\section*{Composition shift from unequal precursor loading}

\textbf{Question.} I grow $\mathrm{Si}_{0.5}\mathrm{Ge}_{0.5}$ source-drain layers in mask windows that open $3\%$ of the wafer. I then make one change at a time, starting from this recipe each time:
\begin{enumerate}
\item the open area is doubled;
\item the gas-side transfer of both precursors is doubled;
\item the surface rate constant of the germanium precursor rises by $20\%$;
\item the gas concentration of the germanium precursor rises by $20\%$;
\item the silicon precursor is replaced by a more reactive one, fed at a lower concentration, so that both precursors load equally.
\end{enumerate}
Which way does the germanium fraction move, and how far?

\subsection*{The model I use}

Let $x$ be the atomic fraction of germanium in the layer, and let $i$ stand for Si or Ge. Each precursor molecule carries one atom of its element. Its number density is $C_i$ above the boundary layer and $c_i$ just above the wafer. My premises are:
\begin{itemize}
\item growth is steady, and $C_i$ is set by the feed;
\item $c_i$ is the same above windows and mask, so the pattern enters through the open fraction $f$ alone;
\item the mask consumes nothing, and no atom leaves the layer again;
\item incorporation is first order and independent: the atom flux into a window is $J_i=k_ic_i$, with $k_i$ independent of $x$ and of the other precursor;
\item the supply per unit of total wafer area is $h_i(C_i-c_i)$, with $h_i$ independent of $f$.
\end{itemize}
Both $k_i$ and $h_i$ are velocities. Supply over the whole wafer feeds consumption in the open part:
\begin{equation}
h_i(C_i-c_i)=f\,k_i c_i .
\end{equation}
With the loading number $D_i=k_i/h_i$ this gives
\begin{equation}
c_i=\frac{C_i}{1+fD_i},\qquad J_i=\frac{k_iC_i}{1+fD_i}.
\end{equation}
The layer takes its composition from the two fluxes, $x/(1-x)=J_{\rm Ge}/J_{\rm Si}$. I call this ratio $r$:
\begin{equation}
r=\frac{x}{1-x}=\frac{x_0}{1-x_0}\;\frac{1+fD_{\rm Si}}{1+fD_{\rm Ge}},
\qquad
\frac{x_0}{1-x_0}=\frac{k_{\rm Ge}C_{\rm Ge}}{k_{\rm Si}C_{\rm Si}} .
\end{equation}
Here $x_0$ is the composition at vanishing open fraction. For $f>0$ the loading factor equals one if and only if $D_{\rm Si}=D_{\rm Ge}$, that is, $k_{\rm Si}/h_{\rm Si}=k_{\rm Ge}/h_{\rm Ge}$.

For the reasoning I want a quantity with a direct meaning. The fraction of precursor $i$ missing just above the wafer is
\begin{equation}
\theta_i=\frac{C_i-c_i}{C_i}=\frac{fD_i}{1+fD_i}.
\end{equation}
Differentiating $\ln r$, with all other parameters held, gives
\begin{equation}
\frac{\partial\ln r}{\partial\ln f}=\theta_{\rm Si}-\theta_{\rm Ge},\qquad
\frac{\partial\ln r}{\partial\ln k_{\rm Ge}}=1-\theta_{\rm Ge},\qquad
\frac{\partial\ln r}{\partial\ln C_{\rm Ge}}=1 .
\end{equation}
A small change in $\ln r$ becomes a change in composition through
\begin{equation}
dx=x(1-x)\,d\ln r .
\end{equation}

\subsection*{Starting point}

I assume loading numbers $D_{\rm Si}=2$ and $D_{\rm Ge}=8$. All the shifts below are therefore results of this model recipe. At $f=3\%$ the missing fractions are $\theta_{\rm Si}=0.0566$ and $\theta_{\rm Ge}=0.194$. Germanium is the more depleted of the two.

The layer has $x=0.5$ at this open area, so $x_0$ has to be worked back from it:
\begin{equation}
\frac{x_0}{1-x_0}=\frac{x}{1-x}\,\frac{1+fD_{\rm Ge}}{1+fD_{\rm Si}}=1.170,
\qquad x_0=0.5391.
\end{equation}
The same gas would give this richer layer in a vanishingly small open area. The factor $x(1-x)$ at the starting point is $0.25$.

\subsection*{Change 1: twice the open area}

\emph{Reasoning.} More open area consumes more of both precursors. Germanium has the larger loading number, so its concentration drops by the larger factor, and $x$ must fall. For the size, I take the slope at the starting point over a step of $\ln 2$ in $\ln f$:
\begin{equation}
\Delta x\approx x(1-x)(\theta_{\rm Si}-\theta_{\rm Ge})\ln 2=-0.0237.
\end{equation}

\emph{Calculation.} At $f=6\%$ the germanium flux into a window is $0.838$ times its old value and the silicon flux $0.946$ times. With $x_0$ unchanged, the composition becomes $x=0.4696$, so
\begin{equation}
\Delta x=-0.0304.
\end{equation}
The fall is larger than my estimate. The slope explains this:
\begin{equation}
\theta_{\rm Si}-\theta_{\rm Ge}=-\frac{f(D_{\rm Ge}-D_{\rm Si})}{(1+fD_{\rm Si})(1+fD_{\rm Ge})}
\end{equation}
grows in magnitude until $f=1/\sqrt{D_{\rm Si}D_{\rm Ge}}$, which is $25\%$ here. The whole step lies below that point, so the slope steepens along the way.

\subsection*{Change 2: twice the transfer of both precursors}

\emph{Reasoning.} Better supply refills both precursors, and the more depleted one gains more. Hence $x$ rises. The size follows from a scaling: $h_i$ enters through $f/h_i$ alone, and $x_0$ does not contain it. Doubling both $h_i$ thus acts on composition exactly as halving $f$ does. The first-order estimate is that of Change 1 with its sign reversed, $+0.0237$. There is also a ceiling. As both $h_i$ grow without bound, the loading factor tends to one and $x$ tends to $x_0$, so the rise cannot exceed $x_0-x=0.0391$.

\emph{Calculation.} I put $f=1.5\%$ into the composition formula and find $x=0.5183$, or
\begin{equation}
\Delta x=+0.0183.
\end{equation}
This time the estimate is too large, because the step runs toward smaller $f$, where the slope is flatter.

The full composition formula is compared with the first-order estimate from the starting point, as the open fraction varies at fixed $D_{\rm Si}=2$, $D_{\rm Ge}=8$ and $x_0=0.5391$. The two touch at $f=3\%$, and the full curve lies below the estimate on both sides. The estimate therefore understates the fall when $f$ is doubled and overstates the rise when $f$ is halved, which for composition is the same as doubling both $h_i$.

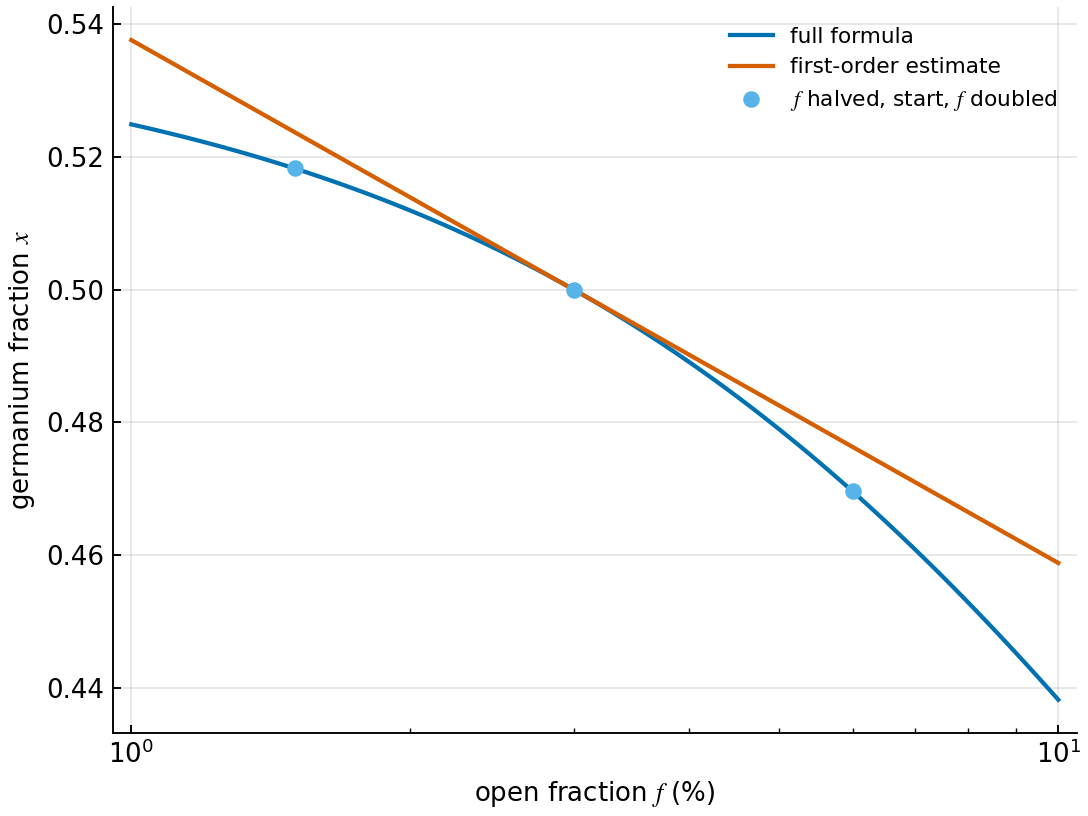

The same scaling covers a common factor on the surface constants. Doubling both $k_i$ leaves $x_0$ alone and doubles both $D_i$, so it shifts the composition by the amount found in Change 1.

\subsection*{Change 3: a faster germanium surface reaction}

\emph{Reasoning.} This is where I nearly went wrong. A larger $k_{\rm Ge}$ raises $D_{\rm Ge}$, and the loading factor then falls. If I kept $x_0$ fixed, I would predict a drop to $x=0.4905$. But $x_0/(1-x_0)$ is itself proportional to $k_{\rm Ge}$. The faster reaction takes up more germanium from a somewhat thinner gas, and the logarithmic slope of the net effect is $1-\theta_{\rm Ge}$, which is positive. So $x$ rises, by about
\begin{equation}
\Delta x\approx x(1-x)(1-\theta_{\rm Ge})\ln(1+\delta)=+0.0368,
\end{equation}
where $\delta$ is the fractional increase, here $20\%$.

\emph{Calculation.} Both places where $k_{\rm Ge}$ occurs must change:
\begin{equation}
\frac{r_{\rm new}}{r_{\rm old}}=(1+\delta)\,\frac{1+fD_{\rm Ge}}{1+f(1+\delta)D_{\rm Ge}}=1.155.
\end{equation}
This gives $x=0.5360$ and $\Delta x=+0.0360$.

\subsection*{Change 4: more germanium precursor in the gas}

\emph{Reasoning.} The balance is linear in concentration. Raising $C_{\rm Ge}$ raises $c_{\rm Ge}$ by the same factor and leaves $\theta_{\rm Ge}$ as it was. The full increase reaches the layer, so $x$ rises by more than in Change 3. The estimate is $x(1-x)\ln(1+\delta)=+0.0456$.

\emph{Calculation.} The flux ratio is multiplied by $1+\delta$, which gives $x=0.5455$ and $\Delta x=+0.0455$.

This linearity also gives me the correction for Change 1. To recover $x=0.5$ on the mask with doubled open area, I multiply $C_{\rm Ge}$ by the inverse of the factor by which $r$ fell there, namely by $1.130$.

\subsection*{Change 5: a silicon precursor with matched loading}

\emph{Reasoning.} I raise $k_{\rm Si}$ by the factor $D_{\rm Ge}/D_{\rm Si}=4$ and divide $C_{\rm Si}$ by the same factor, with $h_{\rm Si}$ held. The product $k_{\rm Si}C_{\rm Si}$ is unchanged, and so is $x_0$. Silicon is now depleted as strongly as germanium. The germanium flux does not change, while the silicon flux falls, so $x$ rises. To first order in the missing fractions, $\ln r$ grows by $\theta_{\rm Ge}-\theta_{\rm Si}$, taken at their original values. That gives $\Delta x\approx+0.0342$.

\emph{Calculation.} The silicon flux becomes $0.855$ times its old value. The loading factor is one, so $x=x_0=0.5391$ and
\begin{equation}
\Delta x=+0.0391.
\end{equation}
If I now double the open area, the composition stays at $x_0$. The growth does not stay the same: both atom fluxes into a window fall to $0.838$ times their value at $f=3\%$. Equal loading numbers remove the loading of composition and leave the loading of flux.

\subsection*{Summary}

\begin{center}
\begin{tabular}{lccc}
Change & Estimated $\Delta x$ & Calculated $\Delta x$ & New $x$\\
\hline
1. $f$ doubled & $-0.0237$ & $-0.0304$ & $0.4696$\\
2. both $h_i$ doubled & $+0.0237$ & $+0.0183$ & $0.5183$\\
3. $k_{\rm Ge}$ up by $20\%$ & $+0.0368$ & $+0.0360$ & $0.5360$\\
4. $C_{\rm Ge}$ up by $20\%$ & $+0.0456$ & $+0.0455$ & $0.5455$\\
5. $D_{\rm Si}$ matched to $D_{\rm Ge}$ & $+0.0342$ & $+0.0391$ & $0.5391$
\end{tabular}
\end{center}

The signs of Changes 1, 2 and 5 rest on $D_{\rm Ge}>D_{\rm Si}$ and reverse if the inequality does. The signs of Changes 3 and 4 hold for any positive loading numbers, since $1-\theta_{\rm Ge}=1/(1+fD_{\rm Ge})$ is positive.